Dear colleague,

Your phosphorus-doped layer can hold more platinum than its Fermi level and pairing allow at equilibrium, provided that interstitials stay more supersaturated in the bulk than in the layer. Here is a worked problem.

**Problem**

A silicon wafer of thickness $W$ = 300 µm contains platinum at mean concentration $C_0$ = 10¹⁴ cm⁻³. Phosphorus glass diffusion at 850 °C maintains a uniform layer of thickness $d$ = 1 µm with $N$ = 10²⁰ cm⁻³ of ionised, unpaired phosphorus. The bulk is intrinsic. The model parameters at this temperature are all assumed:

- intrinsic carrier concentration $n_i$ = 3 × 10¹⁸ cm⁻³
- ratio $\theta=[\mathrm{Pt}_s^-]/[\mathrm{Pt}_s^0]$ in intrinsic silicon: 0.2
- pairing constant $K_p=[\mathrm{PtP}]/([\mathrm{Pt}_s^-][\mathrm{P}^+])$ = 2 × 10⁻²⁰ cm³
- interstitial supersaturation $S_L$ = 1.5 in the layer and $S_B$ = 12 in the bulk

Find the substitutional ratio, layer to bulk, and the platinum concentration left in the bulk. Compare both with interstitial equilibrium.

**Solution**

*Premises.* Carriers obey $np=n_i^2$. Unpaired substitutional platinum is taken to be either neutral or singly negative. Charge states, pairs and the kick-out reaction are in local equilibrium. Substitutional platinum and pairs are immobile, and the net flux of neutral interstitial platinum is zero. Standard chemical potentials of neutral species are uniform. Platinum and point defects are left out of charge neutrality, and interstitial platinum is left out of the inventory.

*Kick-out.* For $\mathrm{Pt}_i^0\rightleftharpoons\mathrm{Pt}_s^0+I^0$,

$$[\mathrm{Pt}_s^0]\,[I^0]=K\,[\mathrm{Pt}_i^0],$$

with $K$ uniform. Zero diffusion flux makes $[\mathrm{Pt}_i^0]$ uniform. Define $S=[I^0]/[I^0]_{eq}$, where $[I^0]_{eq}$ is uniform too. At a given Fermi level the charged interstitials are in fixed proportion to $I^0$, so $S$ is also the ratio of total concentrations. Hence

$$\frac{[\mathrm{Pt}_s^0]_L}{[\mathrm{Pt}_s^0]_B}=\frac{S_B}{S_L}.$$

*Charge and pairing.* Count pairs as substitutional platinum. With $x=n/n_i$, the layer total is $[\mathrm{Pt}_s^0]_L\,[1+\theta x(1+K_pN)]$, and the bulk total is $[\mathrm{Pt}_s^0]_B\,(1+\theta)$. Therefore

$$k_{dyn}=k_{eq}\frac{S_B}{S_L},\qquad k_{eq}=\frac{1+\theta x(1+K_pN)}{1+\theta}.$$

*Electrons.* Neutrality, $n-n_i^2/n=N$, gives

$$x=\frac{N}{2n_i}+\sqrt{\left(\frac{N}{2n_i}\right)^2+1}.$$

Here $x$ = 33.4, and $K_pN$ = 2 since cm³ cancels cm⁻³. The ratios are

- $k_{eq}$ = 17.5
- $k_{dyn}$ = 17.5 × 12/1.5 = 140

*Inventory.* Conservation per unit area, $C_0W=C_B(W-d)+kC_Bd$, gives

$$C_B=\frac{C_0W}{W-d+kd}.$$

| Case | $k$ | $C_B$ (cm⁻³) |
|---|---|---|
| Interstitial equilibrium | 17.5 | 9.48 × 10¹³ |
| Maintained gradient | 140 | 6.83 × 10¹³ |

With the gradient, the layer holds $k_{dyn}C_B$ = 9.57 × 10¹⁵ cm⁻³ of platinum, less than a thousandth of $N$.

The layer-to-bulk ratio exceeds its equilibrium value by the factor $S_B/S_L$ = 8. If the two supersaturations become equal and the platinum redistributes under the same premises, the ratio returns to $k_{eq}$.

The maintained gradient is compared with interstitial equilibrium through the ratios $k_{dyn}$ and $k_{eq}$, plotted against the phosphorus concentration $N$ for fixed $S_L$ = 1.5, $S_B$ = 12, $\theta$ = 0.2, $K_p$ = 2 × 10⁻²⁰ cm³ and $n_i$ = 3 × 10¹⁸ cm⁻³. Both curves are nearly flat well below $n_i$ and climb above it, as the Fermi level and pairing take effect. Their constant separation on the logarithmic scale is the factor $S_B/S_L$, which the gradient contributes at every doping.

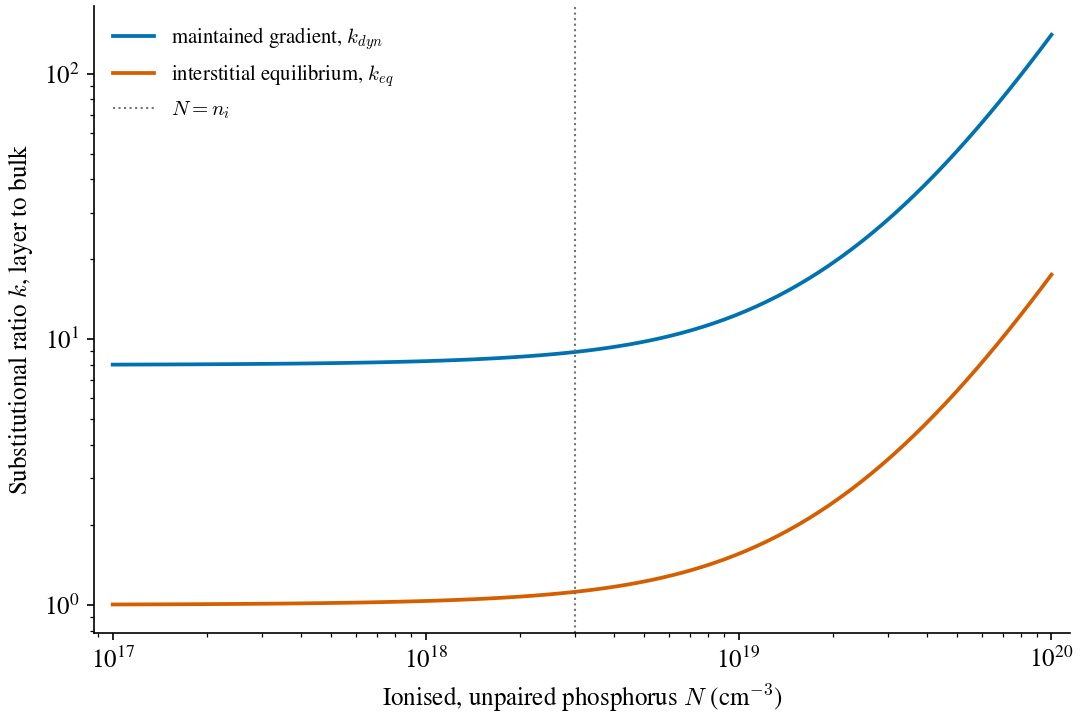

With best wishes,

Your theorist